# Extinction of a focused beam by one atom

### 1. "One atom in a laser beam": the premises

- **Medium.** It is homogeneous, lossless and nonmagnetic, with a real index $n$ that is constant over the frequencies involved.
- **Atom.** It is a point emitter at rest at the origin, with two levels $|g\rangle$ and $|e\rangle$, transition frequency $\omega_0$ and real transition dipole $d\,\hat{\mathbf x}$. The moment $d$ is defined by its coupling to the macroscopic field of the medium. Until comment 11, radiation is the atom's sole source of damping.
- **Coupling.** We make the rotating-wave and Markov approximations. Decay rates, detuning and Rabi frequency are taken to be much smaller than $\omega_0$, coupling constants are evaluated at $\omega_0$, and integrals over frequency offsets run over the whole real axis. The radiative level shift is included in $\omega_0$.
- **Light.** One spatial mode is in a coherent state of frequency $\omega$ and carries $\Phi$ photons per unit time, a power $P=\hbar\omega_0\Phi$. All other modes start in the vacuum.

Time is written $\tau$, since $t$ will be the transmission amplitude. Positive-frequency fields vary as $e^{-i\omega\tau}$, and operators are taken in the frame rotating at $\omega$. The detuning is $\Delta=\omega-\omega_0$. The wavenumber is $k=n\omega_0/c$, and $\lambda=2\pi/k$ is the wavelength *in the medium*. The atomic operators are $\sigma_-=|g\rangle\langle e|$, $\sigma_+=\sigma_-^\dagger$ and $\sigma_z=[\sigma_+,\sigma_-]$.

### 2. "The input mode" and "the forward mode" are one function

The quantised field of the medium is the plane-wave sum

$$\mathbf E^{(+)}(\mathbf r)=i\int d^3k\,\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0n^2(2\pi)^3}}\;\mathbf a(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r},$$

where $\mathbf a(\mathbf k)$ is transverse to $\mathbf k$ and contains both polarisations. Label each wave by its direction of propagation $\mathbf u$ and its offset $\nu=\omega_k-\omega$. Then $d^3k=(k^2n/c)\,d\nu\,d^2u$, with $d^2u$ the element of solid angle, and the operators $\mathbf a_\nu(\mathbf u)=k\sqrt{n/c}\;\mathbf a(\mathbf k)$ have commutators normalised to delta functions in $\nu$ and $\mathbf u$. Define $\mathbf a(\mathbf u)=(2\pi)^{-1/2}\int d\nu\,\mathbf a_\nu(\mathbf u)$, so that for a free field $\langle\mathbf a^\dagger\cdot\mathbf a\rangle$ is a photon flux per solid angle. The field at the atom becomes

$$\mathbf E^{(+)}(0)=iC\int d^2u\;\mathbf a(\mathbf u),\qquad C^2=\frac{\hbar\omega_0}{2\varepsilon_0nc\,\lambda^2}.\tag{1}$$

A spatial mode is a transverse function $\mathbf f(\mathbf u)$ with $\int|\mathbf f|^2d^2u=1$, and its operator is $b=\int\mathbf f^*\cdot\mathbf a\,d^2u$. Free propagation does not change $\mathbf u$. The same $\mathbf f$ therefore describes the beam that converges on the focus and the beam that diverges behind it.

### 3. "The fraction $\eta$" governs both drive and emission

Because $\mathbf a(\mathbf u)$ is transverse, the dipole couples to it through the transverse part of $\hat{\mathbf x}$. The square of that part, $1-u_x^2$, integrates to $8\pi/3$ over the sphere. The normalised dipole mode is thus

$$\mathbf p(\mathbf u)=\sqrt{\frac{3}{8\pi}}\,\big[\hat{\mathbf x}-u_x\mathbf u\big],\tag{2}$$

and (1) gives $\hat{\mathbf x}\cdot\mathbf E^{(+)}(0)=iC\sqrt{8\pi/3}\;a_p$ with $a_p=\int\mathbf p\cdot\mathbf a\,d^2u$. Adding the interaction $-d\,\sigma_+\hat{\mathbf x}\cdot\mathbf E^{(+)}(0)$ and its adjoint to the free energies yields

$$\frac H\hbar=-\Delta\,\sigma_+\sigma_-+\int d\nu\,d^2u\;\nu\,\mathbf a_\nu^\dagger\cdot\mathbf a_\nu-i\sqrt\Gamma\,\big(\sigma_+a_p-a_p^\dagger\sigma_-\big),\tag{3}$$

$$\Gamma=\frac{8\pi}{3}\frac{d^2C^2}{\hbar^2}=\frac{n\,d^2\omega_0^3}{3\pi\varepsilon_0\hbar c^3}.\tag{4}$$

Modes orthogonal to $\mathbf p$ do not appear in the interaction. The geometry of the beam enters through its overlap with $\mathbf p$, which a choice of the overall phase of $\mathbf f$ makes real and non-negative:

$$\sqrt\eta=\int\mathbf p\cdot\mathbf f\,d^2u.\tag{5}$$

Read one way, (5) says that a flux $\eta\Phi$ of the beam arrives in the dipole mode. Read the other way, it says that $\mathbf p=\sqrt\eta\,\mathbf f+\sqrt{1-\eta}\,\mathbf f_\perp$, with $\mathbf f_\perp$ normalised and orthogonal to $\mathbf f$, so a fraction $\eta$ of the emission enters the beam's mode.

### 4. "Incident plus scattered field": the operator statement

The Heisenberg equation from (3) is $\dot{\mathbf a}_\nu=-i\nu\,\mathbf a_\nu+\sqrt{\Gamma/2\pi}\;\mathbf p\,\sigma_-$. Integration from an early time $\tau_0$ gives

$$\mathbf a_\nu(\tau)=\mathbf a_\nu(\tau_0)e^{-i\nu(\tau-\tau_0)}+\sqrt{\frac{\Gamma}{2\pi}}\;\mathbf p\int_{\tau_0}^{\tau}d\tau'\,\sigma_-(\tau')\,e^{-i\nu(\tau-\tau')}.$$

Now integrate over $\nu$ and divide by $\sqrt{2\pi}$. The first term defines the free incoming field $\mathbf a_{\rm in}$. In the second, the frequency integral produces $2\pi\delta(\tau-\tau')$. This even kernel is centred on the end point of the time integral and contributes half its weight:

$$\mathbf a=\mathbf a_{\rm in}+\tfrac12\sqrt\Gamma\,\mathbf p\,\sigma_-.$$

Integrating backwards from a late time defines the outgoing field in the same way and gives $\mathbf a=\mathbf a_{\rm out}-\tfrac12\sqrt\Gamma\,\mathbf p\,\sigma_-$. Subtracting the two forms, and then projecting on $\mathbf f$ with (5), we obtain

$$\mathbf a_{\rm out}=\mathbf a_{\rm in}+\sqrt\Gamma\,\mathbf p\,\sigma_-,\qquad b_{\rm out}=b_{\rm in}+\sqrt{\eta\Gamma}\,\sigma_-.\tag{6}$$

### 5. "The Bloch equations": why the averages close

For the atom, (3) gives

$$\dot\sigma_-=i\Delta\,\sigma_-+\sqrt\Gamma\,\sigma_za_p,\qquad \frac{d}{d\tau}(\sigma_+\sigma_-)=-\sqrt\Gamma\,\big(\sigma_+a_p+a_p^\dagger\sigma_-\big).$$

Atomic and field operators commute at equal times, so we were free to put $a_p$ on the right and $a_p^\dagger$ on the left. Keep that order and insert $a_p=a_{p,\rm in}+\tfrac12\sqrt\Gamma\,\sigma_-$. With $\sigma_z\sigma_-=-\sigma_-$, the atom's own field supplies the damping terms $-\tfrac12\Gamma\sigma_-$ and $-\Gamma\sigma_+\sigma_-$. This identifies $\Gamma$ as the decay rate of the population.

The initial coherent state is an eigenstate of $\mathbf a_{\rm in}$ with eigenvalue $\sqrt\Phi\,\mathbf f$. In the chosen order $a_{p,\rm in}$ acts directly on that state and is replaced by the number $\sqrt{\eta\Phi}$, with no further approximation. For $S=\langle\sigma_-\rangle$ and $\rho=\langle\sigma_+\sigma_-\rangle$,

$$\dot S=\Big(i\Delta-\frac\Gamma2\Big)S-\frac\Omega2(1-2\rho),\qquad\dot\rho=-\Gamma\rho-\Omega\,\mathrm{Re}\,S,\tag{7}$$

where the Rabi frequency is $\Omega=2\sqrt{\eta\Gamma\Phi}$.

If two solutions differ by $S'$ and $\rho'$, then (7) makes the derivative of $|S'|^2+\rho'^2$ equal to $-\Gamma|S'|^2-2\Gamma\rho'^2$. Every solution therefore tends to one steady state.

To find it, write $\xi=2\Delta/\Gamma$. The first equation gives $S=-(\Omega/\Gamma)(1-2\rho)/(1-i\xi)$. The second then reads $\rho=\tfrac12s\,(1-2\rho)$, with the saturation parameter

$$s=\frac{s_0}{1+\xi^2},\qquad s_0=\frac{2\Omega^2}{\Gamma^2}=\frac{8\eta\Phi}{\Gamma}.$$

Hence $1-2\rho=1/(1+s)$, and

$$S=-\frac{\Omega/\Gamma}{(1+s)(1-i\xi)},\qquad\rho=\frac{s}{2(1+s)}.\tag{8}$$

### 6. "Transmission": amplitude and power are separate averages

Define the forward amplitude by $t=\langle b_{\rm out}\rangle/\sqrt\Phi$. By (6) it equals $1+\sqrt{\eta\Gamma/\Phi}\;S$. Since $\sqrt{\eta\Gamma/\Phi}\;\Omega/\Gamma=2\eta$, equation (8) gives

$$\boxed{\,t=1-\frac{2\eta}{(1+s)(1-2i\Delta/\Gamma)}\;\xrightarrow{\;s\to0\;}\;1-\frac{2\eta}{1-2i\Delta/\Gamma}\,}\tag{9}$$

The fraction of the power that leaves in the forward mode is $T=\langle b_{\rm out}^\dagger b_{\rm out}\rangle/\Phi$. This product is normally ordered, so $b_{\rm in}$ is again replaced by its eigenvalue $\sqrt\Phi$:

$$T=1+\frac{\Omega\,\mathrm{Re}\,S}{\Phi}+\frac{\eta\Gamma\rho}{\Phi}.$$

Introduce the line shape

$$L=\frac1{(1+s)(1+\xi^2)}=\frac1{1+\xi^2+s_0}.$$

By (8), the interference term is $-4\eta L$ and the emission term is $4\eta^2L$. Their sum gives

$$\boxed{\,T=1-\frac{4\eta(1-\eta)}{(1+s)(1+4\Delta^2/\Gamma^2)}\,}\tag{10}$$

Here $s$ depends on the detuning. At fixed incident power the second form of $L$ shows that the dip is a Lorentzian in $\Delta$ of full width $\Gamma\sqrt{1+s_0}$.

The square of (9) contains $|S|^2$ where $T$ contains $\rho$. The difference is the power carried by the fluctuations of the dipole:

$$T-|t|^2=\frac{\eta\Gamma}{\Phi}\big(\rho-|S|^2\big)=4\eta^2L\,\frac{s}{1+s}.\tag{11}$$

Thus $T=|t|^2$ holds in the limit of weak drive.

For complete extinction, note that $4\eta(1-\eta)=1-(1-2\eta)^2\le1$ and $L\le1$. Both bounds must be reached, so $T\to0$ requires $\eta=\tfrac12$, $\Delta=0$ and $s\to0$ together. With the first two conditions met, a finite drive leaves $T=s_0/(1+s_0)$, where $s_0=4\Phi/\Gamma$.

### 7. "Destructive interference": where the minus sign comes from

The mean field of the undisturbed beam is $iC\sqrt\Phi\int\mathbf f\,e^{ik\mathbf u\cdot\mathbf r}d^2u$. For a fixed $\mathbf f$ that is smooth on the whole sphere, the method of stationary phase gives, to leading order as $r\to\infty$,

$$\int\mathbf f\,e^{ik\mathbf u\cdot\mathbf r}d^2u\simeq\frac{2\pi}{ikr}\Big[\mathbf f(\hat{\mathbf r})\,e^{ikr}-\mathbf f(-\hat{\mathbf r})\,e^{-ikr}\Big].$$

The outgoing beam is therefore $C\lambda\sqrt\Phi\,\mathbf f\,e^{ikr}/r$. Apart from the propagation phase, its projection on $\mathbf p$ carries a factor $-i$ relative to the field that drives the atom. This is the Gouy phase between focus and far field.

By the same rule the atomic term of (6) has the mean far field

$$C\lambda\sqrt\Gamma\,S\,\mathbf p\,\frac{e^{ikr}}r=\frac{k^2d\,S}{4\pi\varepsilon_0n^2}\big[\hat{\mathbf x}-u_x\mathbf u\big]\frac{e^{ikr}}r,$$

which is the field of a classical dipole of complex amplitude $d\,S$, with no additional phase. On resonance $S$ is real and negative, while the driving field (1) is $i$ times a positive number. The dipole thus carries a factor $+i$ relative to the drive. The ratio of scattered to transmitted wave has the phase of $i/(-i)=-1$, which is the sign in (9).

### 8. "The scattered power" can exceed the incident power

By (8) the atom emits $\Gamma\rho=4\eta L\Phi$ photons per unit time. At $\eta=\tfrac12$ and $L\to1$ this is $2\Phi$. The balance is restored by the interference term. From (6), the outgoing flux per solid angle is

$$\langle\mathbf a_{\rm out}^\dagger\cdot\mathbf a_{\rm out}\rangle=\Phi|\mathbf f|^2+2\sqrt{\Gamma\Phi}\;\mathrm{Re}\big(S\,\mathbf f^*\cdot\mathbf p\big)+\Gamma\rho\,|\mathbf p|^2.$$

Its integral over the sphere is $\Phi+\Omega\,\mathrm{Re}\,S+\Gamma\rho$, which by (7) equals $\Phi-\dot\rho$. In the steady state every photon comes out. The flux missing from the forward mode, $4\eta(1-\eta)L\Phi$, is the emission $(1-\eta)\Gamma\rho$ into $\mathbf f_\perp$.

The same density answers a second question: what does a detector without a mode filter read? Let it collect a set of directions $D$ that contains the whole beam, and put $\eta_D=\int_D|\mathbf p|^2d^2u$. The first two terms vanish outside the beam and are collected in full, so

$$T_D=1-4\eta\,(1-\eta_D)\,L.\tag{12}$$

This agrees with (10) when $\eta_D=\eta$.

### 9. "At most one half from one side": the bound and a definite lens

If $\mathbf f$ vanishes outside $D$, the Cauchy–Schwarz inequality applied to (5) gives $\eta\le\eta_D$, with equality when $\mathbf f$ is proportional to $\mathbf p$ on $D$. It follows that $T_D\ge T$.

Let $D$ be a cone of half-angle $\theta_m$ about the $z$ axis, and write $\mu=\cos\theta_m$. In polar angles $u_x=\sin\theta\cos\varphi$, and the integral of $1-u_x^2$ over $\varphi$ is $\pi(1+\cos^2\theta)$. Therefore

$$\eta\le\eta_D=\frac38\int_\mu^1(1+u_z^2)\,du_z=\frac{4-3\mu-\mu^3}{8}.\tag{13}$$

Focusing from one side means $\mu\ge0$, so $\eta\le\tfrac12$. The bound is reached by $\mathbf f=\sqrt2\,\mathbf p$ on the forward hemisphere. For that beam, weak and resonant, the three terms of the flux density contribute $\Phi-2\Phi+\Phi=0$ to the forward hemisphere. The backward hemisphere receives $\tfrac12\Gamma\rho=\Phi$, so the atom reflects the whole beam.

For a definite beam, take an aberration-free lens whose circular pupil is filled uniformly with $x$-polarised light. Assume the sine condition, by which the pupil radius of a ray is proportional to $\sin\theta$. A ring of the pupil then has an area proportional to $\cos\theta\sin\theta\,d\theta$, and conservation of flux gives $|\mathbf f|^2\propto\cos\theta$. The lens is taken to keep the azimuthal component of the polarisation and to tilt the radial component with the ray. Inside the cone,

$$\mathbf f=\sqrt{\frac{\cos\theta}{\pi(1-\mu^2)}}\;\big(\cos\varphi\,\hat{\boldsymbol\theta}-\sin\varphi\,\hat{\boldsymbol\varphi}\big).$$

The $x$ component of the bracket is $\cos\theta\cos^2\varphi+\sin^2\varphi$, whose integral over $\varphi$ is $\pi(1+\cos\theta)$. Equation (5) becomes

$$\eta=\frac{3}{8(1-\mu^2)}\left[\int_\mu^1\sqrt{u_z}\,(1+u_z)\,du_z\right]^2=\frac{3}{2(1-\mu^2)}\left[\frac{1-\mu^{3/2}}3+\frac{1-\mu^{5/2}}5\right]^2.\tag{14}$$

For a narrow cone this tends to $\tfrac38\sin^2\theta_m$. For a full hemisphere it equals 0.427, below $\tfrac12$, because this beam is not proportional to $\mathbf p$.

### 10. "Cross-section over area": which area

Let $I_x=2n\varepsilon_0c\,|\langle\hat{\mathbf x}\cdot\mathbf E^{(+)}_{\rm in}(0)\rangle|^2$ be the intensity of the $x$-polarised plane wave that would drive the atom as strongly as the beam does. Equations (1) and (5) give

$$I_x=2n\varepsilon_0c\,C^2\,\frac{8\pi}3\,\eta\Phi=\frac{8\pi\eta}{3\lambda^2}\,P.$$

Define the effective area as $A=P/I_x$. Then, for any degree of focusing,

$$4\eta=\frac{\sigma_0}{A},\qquad\sigma_0=\frac{3\lambda^2}{2\pi}.\tag{15}$$

The emitted power $4\eta LP$ equals $\sigma_0LI_x$, which identifies $\sigma_0$ as the resonant, weak-drive scattering cross-section. The bound $\eta\le\tfrac12$ becomes $A\ge\sigma_0/2$. Inserting (15) in (10),

$$1-T=\frac{\sigma_0}{A}\Big(1-\frac{\sigma_0}{4A}\Big)L.\tag{16}$$

For weak focusing, $A\gg\sigma_0$, and a weak resonant drive, the extinction tends to $\sigma_0/A$. That expression exceeds the dip (16) at $L=1$ by the factor $1/(1-\eta)$, because it counts as lost the light emitted back into the beam's mode.

For a paraxial Gaussian beam, $\mathbf f\propto\hat{\mathbf x}\,e^{-\theta^2/\theta_0^2}$ with $\theta_0\ll1$ and $d^2u\simeq2\pi\theta\,d\theta$. Equation (5) gives

$$\eta=\frac3{8\pi}\,\frac{(\pi\theta_0^2)^2}{\pi\theta_0^2/2}=\frac34\theta_0^2.$$

The Fourier transform of $\mathbf f$ is the focal field, proportional to $e^{-r^2/w_0^2}$ with $w_0=\lambda/(\pi\theta_0)$. The area in (15) is then $A=\pi w_0^2/2$.

### 11. "An emitter in a solid": two further rates

Add two Markovian processes to the model. The first is a decay at rate $\Gamma'$ that returns the emitter directly to $|g\rangle$ and adds no photon to the detected light. The second is pure dephasing, which damps $S$ at rate $\gamma$ and leaves $\rho$ unchanged. Define

$$\Gamma_1=\Gamma+\Gamma',\qquad\Gamma_2=\tfrac12\Gamma_1+\gamma,\qquad\beta=\Gamma/\Gamma_1.$$

Neither process alters the field equation, so (6) and $\Omega=2\sqrt{\eta\Gamma\Phi}$ stand. In (7), $\Gamma/2$ becomes $\Gamma_2$ and the population decay rate becomes $\Gamma_1$. The elimination of comment 5 now gives

$$S=-\frac\Omega2\,\frac{1-2\rho}{\Gamma_2-i\Delta},\qquad\rho=\frac{s_1/2}{1+\Delta^2/\Gamma_2^2+s_1},\qquad s_1=\frac{\Omega^2}{\Gamma_1\Gamma_2}.$$

In the steady state $\Omega\,\mathrm{Re}\,S=-\Gamma_1\rho$, so the expression for $T$ in comment 6 becomes $1-(\Gamma_1-\eta\Gamma)\rho/\Phi$. Substituting $\rho$,

$$1-T=\frac{\Gamma_1}{2\Gamma_2}\;\frac{4\eta\beta\,(1-\eta\beta)}{1+\Delta^2/\Gamma_2^2+s_1}.\tag{17}$$

This reduces to (10) for $\beta=1$ and $\gamma=0$. The resonant dip falls to half its weak-drive depth at $s_1=1$, that is, at the power

$$P_{\rm sat}=\frac{\hbar\omega_0\,\Gamma_2}{4\eta\beta}.\tag{18}$$

### 12. Numerical illustration: a point defect behind a solid immersion lens

Take a model point defect in a semiconductor. All its parameters are assumed, and the results are those of the model: a host index $n=$ 3.5, a vacuum wavelength of 1300 nm, a lifetime $1/\Gamma_1=$ 10 ns, a branching ratio $\beta=$ 0.5 and a dephasing rate $\gamma=$ 0.01 ns$^{-1}$. The objective has an assumed numerical aperture $\mathrm{NA}=$ 0.8 in air and is filled uniformly, with the polarisation along the dipole.

The defect sits at the centre of a hemispherical solid immersion lens made of the host material. Rays cross its surface at normal incidence, so $\sin\theta_m=\mathrm{NA}$. For comparison, a plane entrance face gives $\sin\theta_m=\mathrm{NA}/n$ by Snell's law. The pupil radius remains proportional to $\sin\theta$, so (14) applies to both. In both cases we assume reflectionless surfaces, a corrected wavefront and exit optics that collect the forward mode without loss.

The wavelength in the host is $\lambda=$ 371 nm, and $\sigma_0=$ 0.0659 µm². By (17) the weak-drive dip has a full width, in ordinary frequency, of $\Gamma_2/\pi=$ 19.1 MHz. The dips in the table are for $\Delta=0$ and weak drive.

| Quantity | Immersion lens | Plane face |
|---|---|---|
| $\sin\theta_m$ | 0.800 | 0.229 |
| Bound $\eta_D$, from (13) | 0.248 | 0.0196 |
| Overlap $\eta$, from (14) | 0.244 | 0.0196 |
| Area $A$ in µm², from (15) | 0.0675 | 0.840 |
| $\sigma_0/A$ | 0.976 | 0.0784 |
| $1-T$ for $\beta=1$, $\gamma=0$, from (10) | 0.738 | 0.0768 |
| $1-T$ for the model defect, from (17) | 0.357 | 0.0323 |
| $P_{\rm sat}$ in pW, from (18) | 18.8 | 234 |

The immersion lens raises $\eta$ by a factor of 12.5, and the uniformly filled pupil reaches 98.4% of the bound for its cone. The estimate $\sigma_0/A$ exceeds the dip of the purely radiative emitter by 2.0% behind the plane face and by 32% behind the lens.

Compared with the dip (10) of the purely radiative emitter, the estimate $\sigma_0/A$ is accurate for a narrow cone but grows past unity for a wide one, as the plot against $\sin\theta_m$ shows for $\Delta=0$ and weak drive. For a full hemisphere the dip reaches 97.8% with the uniformly filled pupil, and it is complete only for the matched beam with $\eta=\eta_D$. The model defect, with $\beta=$ 0.5 and $\gamma=$ 0.01 ns$^{-1}$, follows (17) and stays below the radiative emitter at every aperture; the vertical lines mark the two cases of the table.

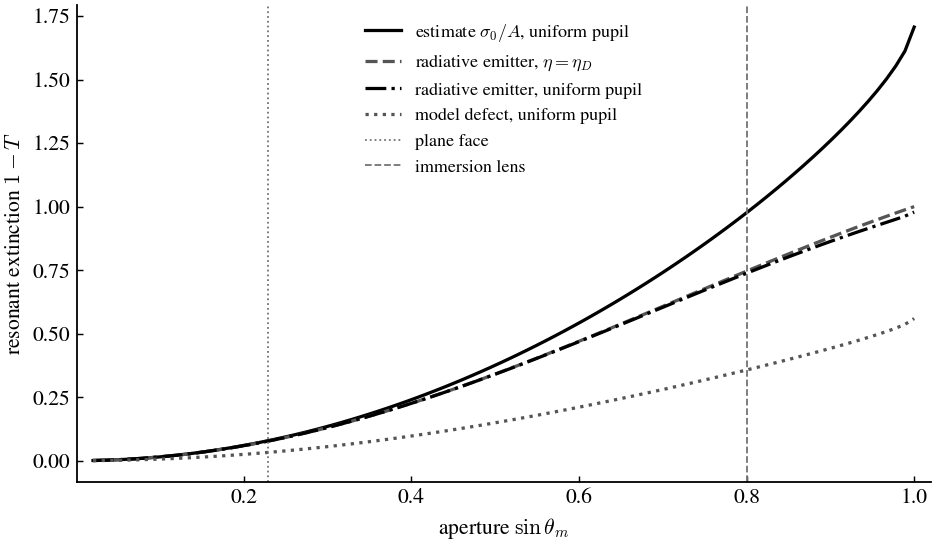

Behind the lens, the model defect removes 35.7% of a weak resonant beam from the forward mode. At an incident power of 10 pW the saturation parameter is $s_1=$ 0.532, and the extinction falls to 23.3%.